# Shot noise of a diffusive Cu/Nb contact: why is $S/2eI=2/3$ if charge crosses in pairs, and what does a SQUID read?

A short copper wire joins a massive copper reservoir to a niobium electrode. I treat it as a model system: a phase-coherent diffusive normal wire with a clean interface to a superconductor, in zero magnetic field. A noiseless current source feeds two parallel branches. One is a reference resistor, and the other is the contact in series with the superconducting input coil of a SQUID.

All entries in the table are assumed round parameters, so the results belong to the model and not to real copper or niobium. The flux quantum is $\Phi_0=h/2e$.

| Quantity | Assumed value |
|---|---|
| Superconducting gap $\Delta$ | 1.4 meV |
| Wire length $L$ | 150 nm |
| Mean free path $\ell$ | 15 nm |
| Diffusion constant $D$ | 80 cm²/s |
| Normal-state resistance of the wire $r_c=1/G_N$ | 2 Ω |
| Reference resistor $r_0$ | 0.5 Ω |
| Mutual inductance of coil and SQUID $M$ | 5 nH |
| Flux noise of the SQUID itself $S_{\Phi,0}$ | 0.25 (µΦ₀)²/Hz |

The mean voltage across the contact is set to zero, to $V_1$ = 10 µV or to $V_2$ = 20 µV.

**(a)** For a contact with transmission eigenvalues $T_n$, how is the transferred charge distributed at zero temperature, and what is the current noise $S$?

**(b)** What is $S/2eI$ for a tunnel contact and for the diffusive wire? For the wire at zero temperature and fixed voltage $V_2$, what are $I$, $S$ and the first three cumulants of the number of electrons transferred in $t$ = 1 µs?

**(c)** At $T$ = 30 mK, what flux noise does the SQUID show at the three voltages, and how do I recover the zero-temperature $S/2eI$ from these readings?

Independent pairs would give $S=2(2e)I$, so I would like to see where the extra factor 1/3 comes from.

---

## Answer

Each channel transfers pairs binomially, with a success probability $R_n$. The charge $2e$ doubles the ratio $S/2eI$, while the binomial variance multiplies the contribution of each channel by $1-R_n$. The current-weighted mean of $1-R_n$ tends to 1 for a tunnel contact and equals 1/3 for a diffusive wire, which gives 2 and 2/3. The derivation follows.

### 1. Conventions and premises

Take $e>0$. The electrochemical potential of the normal reservoir lies $eV\ge 0$ above that of the superconductor, from which energies $E$ are measured. Let $N$ be the net number of electrons that enter the superconductor in a time $t$, with probability $P(N)$. The generating function and the cumulants are

$$\chi(\lambda)=\sum_N P(N)\,e^{i\lambda N},\qquad C_k=\left.\frac{\partial^k\ln\chi}{\partial(i\lambda)^k}\right|_{\lambda=0}.$$

The current and the one-sided zero-frequency noise are the long-time values of

$$I=\frac{eC_1}{t},\qquad S=\frac{2e^2C_2}{t}.\tag{1}$$

In this convention Poissonian single electrons give $S=2eI$, and the Fano factor is $F=S/2eI$. The premises are these:

1. Scattering in the normal region is elastic, spin-independent and symmetric under time reversal. Electrons do not interact there, and the reservoir stays in equilibrium.
2. $eV,\,k_BT\ll\Delta$, so no single quasiparticles enter the superconductor.
3. $eV,\,k_BT\ll E_{\rm Th}=\hbar D/L^2$, so the scattering matrix of the wire is taken as independent of energy.
4. The wire is a diffusive metal: $\ell\ll L$ and $g=G_N/(2e^2/h)\gg1$.
5. The counting time is long: $K=2e\,Vt/h\gg1$.

The data give $E_{\rm Th}$ = 234 µeV and $k_BT$ = 2.59 µeV. At the larger voltage, $eV_2/\Delta$ = 0.014, $eV_2/E_{\rm Th}$ = 0.085 and $K$ = 9670. Also $\ell/L$ = 0.10 and $g$ = 6450. I work to leading order in the small ratios, in $1/g$ and in $1/K$.

### 2. The Andreev probability of one channel

Any tunnel barrier is counted as part of the normal region. The polar decomposition splits the scattering matrix of that region into independent channels,

$$s_n=\begin{pmatrix}-\rho_n&\sqrt{T_n}\\ \sqrt{T_n}&\rho_n\end{pmatrix},\qquad \rho_n=\sqrt{1-T_n},$$

up to unitary rotations of the modes at the two ends. The index $n$ counts orbital channels, without spin. Holes scatter with the complex conjugate matrix, so the rotation at the superconducting end cancels between an electron and the returning hole. The rotation at the other end relabels modes that the reservoir fills equally.

For $\Delta$ much smaller than the Fermi energy, a clean interface converts an electron into a hole, or a hole into an electron, with the Andreev amplitude $\exp[-i\arccos(E/\Delta)]$. Here the phase of the order parameter is chosen as zero. For $|E|\ll\Delta$ this amplitude is $-i$.

Send in an electron of unit amplitude from the reservoir. Let $b_e$ and $b_h$ be the electron and hole amplitudes that travel towards the superconductor, just in front of it. Each is fed by the Andreev reflection of the other, followed by normal reflection from the wire:

$$b_e=\sqrt{T_n}-i\rho_n b_h,\qquad b_h=-i\rho_n b_e .$$

Hence $b_e=\sqrt{T_n}/(1+\rho_n^2)=\sqrt{T_n}/(2-T_n)$. The amplitudes that return to the reservoir as a hole and as an electron are

$$a_{he}=-i\sqrt{T_n}\,b_e=\frac{-iT_n}{2-T_n},\qquad a_{ee}=-\rho_n-i\sqrt{T_n}\,b_h=\frac{-2\rho_n}{2-T_n}.$$

Their squared moduli add up to one:

$$R_n=|a_{he}|^2=\frac{T_n^2}{(2-T_n)^2},\qquad 1-R_n=|a_{ee}|^2=\frac{4(1-T_n)}{(2-T_n)^2}.\tag{2}$$

### 3. Part (a): counting pairs

Describe the spin-up electrons as electrons at energy $E$. Describe the spin-down electrons as holes, a hole at $E$ being an empty state at $-E$. When $E$ runs over both signs, every state is counted once and no further spin factor appears. With $f(E)=1/(e^{E/k_BT}+1)$, the incoming occupations are

$$f_e=f(E-eV),\qquad f_h=1-f(-E-eV)=f(E+eV).$$

An interval $dE$ supplies $t\,dE/h$ independent wave packets per channel. Each packet falls into one of three cases:

- The electron state is filled and the hole state is empty, with probability $p_+=f_e(1-f_h)$. Andreev reflection then adds two electrons to the superconductor with probability $R_n$.
- The hole state is filled and the electron state is empty, with probability $p_-=f_h(1-f_e)$. Andreev reflection then removes two electrons with probability $R_n$.
- Both states are filled or both are empty. The outgoing occupations then equal the incoming ones, and no charge is transferred.

Generating functions of independent events multiply, so

$$\ln\chi=\frac th\sum_n\int dE\,\ln\!\Big\{1+R_n\big[p_+(e^{2i\lambda}-1)+p_-(e^{-2i\lambda}-1)\big]\Big\}.\tag{3}$$

At $T=0$ we have $p_-=0$, while $p_+$ is 1 for $|E|<eV$ and 0 outside. The window has width $2e\,V$, and therefore

$$\boxed{\ln\chi=\frac{2e\,Vt}{h}\sum_n\ln\!\big[1+R_n(e^{2i\lambda}-1)\big]}\tag{4}$$

By the binomial theorem, with $K$ taken as an integer, channel $n$ transfers $m$ pairs in $K$ attempts with probability

$$P_n(m)=\binom Km R_n^m(1-R_n)^{K-m}.$$

The function $\chi$ has period $\pi$ in $\lambda$, so odd values of $N$ have zero probability. Differentiating (4) gives $C_1=K\sum_n2R_n$ and $C_2=K\sum_n4R_n(1-R_n)$. With (1) and (2),

$$I=\frac{4e^2V}{h}\sum_nR_n,\qquad \boxed{S=\frac{64e^3V}{h}\sum_n\frac{T_n^2(1-T_n)}{(2-T_n)^4}}\tag{5}$$

The unit of $e^3V/h$ is C²·J/(J·s) = A²/Hz, as a current noise requires. The Fano factor is

$$F=2\,\frac{\sum_nR_n(1-R_n)}{\sum_nR_n}.\tag{6}$$

### 4. Part (b): tunnel contact and diffusive wire

**Tunnel contact.** If all $T_n\to0$, then $R_n\to T_n^2/4\to0$ and (6) gives $F=2$. Expanding the logarithm in (4) to first order in $R_n$ gives $\ln\chi=\tfrac12C_1(e^{2i\lambda}-1)$. This is a Poisson process of pairs, the case for which your $S=2(2e)I$ holds.

**Diffusive wire.** For $\ell\ll L$ and $g\gg1$, the disorder-averaged eigenvalues follow Dorokhov's distribution. Writing $T_n=1/\cosh^2x_n$, the $x_n$ are spread uniformly:

$$\sum_n\;\to\;g\int_0^\infty dx .$$

The normalisation reproduces the Landauer formula, since $\sum_nT_n=g$. The identity $2\cosh^2x-1=\cosh2x$ turns (2) into

$$R=\frac1{\cosh^22x}.$$

So the $R_n$ are distributed like the $T_n$, with half the density. Substituting $w=\tanh2x$, for which $R=1-w^2$ and $R\,dx=dw/2$, gives

$$\sum_nR_n=\frac g2\int_0^1dw=\frac g2,\qquad \sum_nR_n(1-R_n)=\frac g2\int_0^1w^2\,dw=\frac g6.\tag{7}$$

The first sum gives $I=(2e^2/h)\,gV=G_NV$, so the contact keeps the resistance $r_c$ when the electrode is superconducting. The ratio of the two sums is the factor 1/3 that you asked about:

$$\boxed{F=\frac23,\qquad S=\frac43\,eI}$$

**Higher cumulants.** Put $y=2x$ and $z=e^{2i\lambda}$, and note that $Kg=G_NVt/e$ is the mean number $\bar N$ of transferred electrons. Equation (4) becomes

$$\ln\chi=\frac{\bar N}{2}J(z),\qquad J(z)=\int_0^\infty dy\,\ln\!\left[1+\frac{z-1}{\cosh^2y}\right].$$

For real $z=\cosh^2u>1$, the substitution $w=\tanh y$ gives

$$\frac{dJ}{dz}=\int_0^1\frac{dw}{z-(z-1)w^2}=\frac{u}{\sinh u\cosh u}.$$

Thus $dJ/du=2u$, and $J(1)=0$ fixes $J=u^2$. Analytic continuation to $|\lambda|<\pi/2$ yields

$$\ln\chi=\frac{\bar N}{2}\,\operatorname{arcosh}^2\!\big(e^{i\lambda}\big).\tag{8}$$

To expand this, set $\sigma=i\lambda=\ln\cosh u=u^2/2-u^4/12+u^6/45-\dots$ and invert the series, which gives $u^2=2\sigma+\tfrac23\sigma^2+\tfrac4{45}\sigma^3+\dots$ The cumulants are then

$$C_1=\bar N,\qquad C_2=\tfrac23\bar N,\qquad C_3=\tfrac4{15}\bar N .$$

**Numbers at $T=0$ and fixed voltage $V_2$.**

- The current is $I=V_2/r_c$ = (20 µV)/(2 Ω) = 10 µA.
- The noise is $S=\tfrac43eI$ = (4/3) × (1.602 × 10⁻¹⁹ C) × (10 µA) = **2.14 pA²/Hz**.
- The mean count is $C_1=It/e$ = (10 µA) × (1 µs)/(1.602 × 10⁻¹⁹ C) = 6.24 × 10⁷.
- The next two cumulants are $C_2$ = 4.16 × 10⁷ and $C_3$ = 1.66 × 10⁷.

The count therefore has a standard deviation $\sqrt{C_2}$ of 6450 electrons and a skewness $C_3/C_2^{3/2}$ of 6.2 × 10⁻⁵. A tunnel contact carrying the same current would give $4eI$ = 6.41 pA²/Hz, three times the noise of the wire.

### 5. Part (c): temperature and the SQUID circuit

**Noise at finite temperature.** Since $p_+-p_-=f_e-f_h$ and $\int(f_e-f_h)\,dE=2e\,V$, the first derivative of (3) gives the same current as at $T=0$. The second derivative gives

$$C_2=\frac{4t}{h}\sum_n\int dE\,\big[R_n(p_++p_-)-R_n^2(f_e-f_h)^2\big].$$

Define $\eta=eV/k_BT$. The Fermi functions obey $p_+/p_-=e^{2\eta}$, so $p_++p_-=(f_e-f_h)\coth\eta$, whose integral is $2e\,V\coth\eta$. For the other term use

$$(f_e-f_h)^2=p_++p_--f_e(1-f_e)-f_h(1-f_h)$$

together with $\int f(1-f)\,dE=k_BT$. Its integral is $2e\,V\coth\eta-2k_BT$, and (1) becomes

$$S=\frac{16e^2}{h}\sum_n\big[R_n(1-R_n)\,eV\coth\eta+R_n^2\,k_BT\big].$$

From (7), $\sum_nR_n^2=g/2-g/6=g/3$. For the wire this leaves

$$S=\frac{4}{3r_c}\big(eV\coth\eta+2k_BT\big).\tag{9}$$

Equation (9) tends to the Johnson–Nyquist value $4k_BT/r_c$ as $V\to0$ and to $\tfrac43eI$ as $T\to0$.

**The circuit.** Take the measuring frequency low enough that the coil acts as a short circuit and zero-frequency spectra apply. Represent each branch by its resistance in parallel with an independent noise source. The source $\delta i$ of the contact has the spectrum (9), evaluated at the mean voltage. The source $\delta i_0$ of the reference resistor is taken to have the spectrum $4k_BT/r_0$ at every bias.

With bias current $I_b$, coil current $I_c$ and instantaneous voltage $U$ across both branches, Kirchhoff's laws read

$$I_c=\frac{U}{r_c}+\delta i,\qquad I_b-I_c=\frac{U}{r_0}+\delta i_0 .$$

Eliminating $U$ gives

$$I_c=\frac{r_0I_b+r_c\,\delta i-r_0\,\delta i_0}{r_c+r_0}.$$

A mean voltage $V$ therefore needs $I_b=V(1/r_c+1/r_0)$. The SQUID receives the flux $MI_c$ and adds its own noise, taken as independent of the other sources and of the bias. With $\kappa=r_c/(r_c+r_0)$, the spectra of coil current and flux are

$$S_c=\kappa^2S+\frac{4k_BT\,r_0}{(r_c+r_0)^2},\qquad S_\Phi=M^2S_c+S_{\Phi,0}.\tag{10}$$

Here $\kappa^2$ = 0.64, and the reference resistor contributes 0.133 pA²/Hz to $S_c$. The coupling is $M$ = 2.42 µΦ₀/pA, so $M^2$ = 5.85 (µΦ₀)²/pA². Equations (9) and (10) then give:

| $V$ (µV) | $I_b$ (µA) | $I$ (µA) | $\eta$ | $S$ (pA²/Hz) | $S_c$ (pA²/Hz) | $S_\Phi$ ((µΦ₀)²/Hz) |
|---|---|---|---|---|---|---|
| 0 | 0 | 0 | 0 | 0.828 | 0.663 | **4.12** |
| 10 | 25 | 5 | 3.87 | 1.621 | 1.170 | **7.09** |
| 20 | 50 | 10 | 7.74 | 2.688 | 1.853 | **11.08** |

**Recovering the Fano factor.** At a single voltage, (9) gives

$$\frac{S}{2eI}=\frac23\left(\coth\eta+\frac2\eta\right),$$

which is 0.839 at $V_2$. It exceeds 2/3 because $S$ contains thermal noise.

The difference of two readings removes the term $2k_BT$ in (9), the noise of the reference resistor and the noise of the SQUID, since none of them depends on the bias. With subscripts 1 and 2 for the two nonzero voltages,

$$F_{\rm slope}=\frac{S_\Phi(V_2)-S_\Phi(V_1)}{M^2\kappa^2\,2e\,(I_2-I_1)}=\frac23\,\frac{\eta_2\coth\eta_2-\eta_1\coth\eta_1}{\eta_2-\eta_1}.$$

The flux readings differ by 3.99 (µΦ₀)²/Hz. Dividing by $M^2\kappa^2$ = 3.74 (µΦ₀)²/pA² refers this to the contact as 1.067 pA²/Hz. The Poisson value for the same step in current is $2e(I_2-I_1)$ = 1.602 pA²/Hz. Their ratio is $F_{\rm slope}$ = **0.666**, which lies 0.087 % below the zero-temperature value 2/3.

The flux noise starts flat at 4.12 (µΦ₀)²/Hz and bends into a straight line once $eV$ exceeds a few $k_BT$. The curve is $S_\Phi(V)$ from (9) and (10) at $T$ = 30 mK with the assumed circuit parameters, and the asymptote, obtained by setting $\coth\eta=1$, has the slope that belongs to $F=2/3$. Both marked readings already lie on the straight part, which is why their difference recovers the zero-temperature Fano factor.

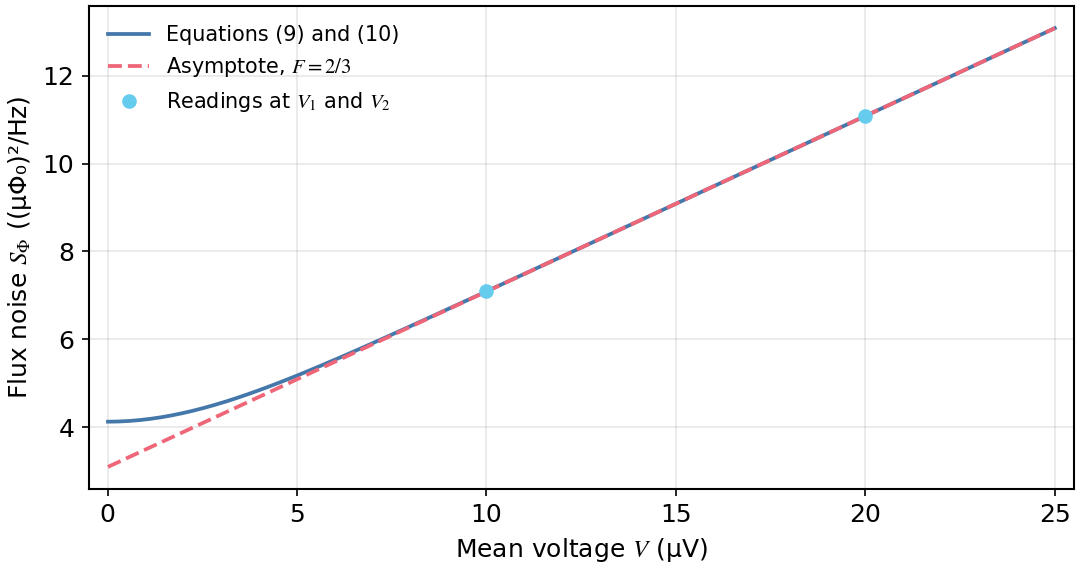

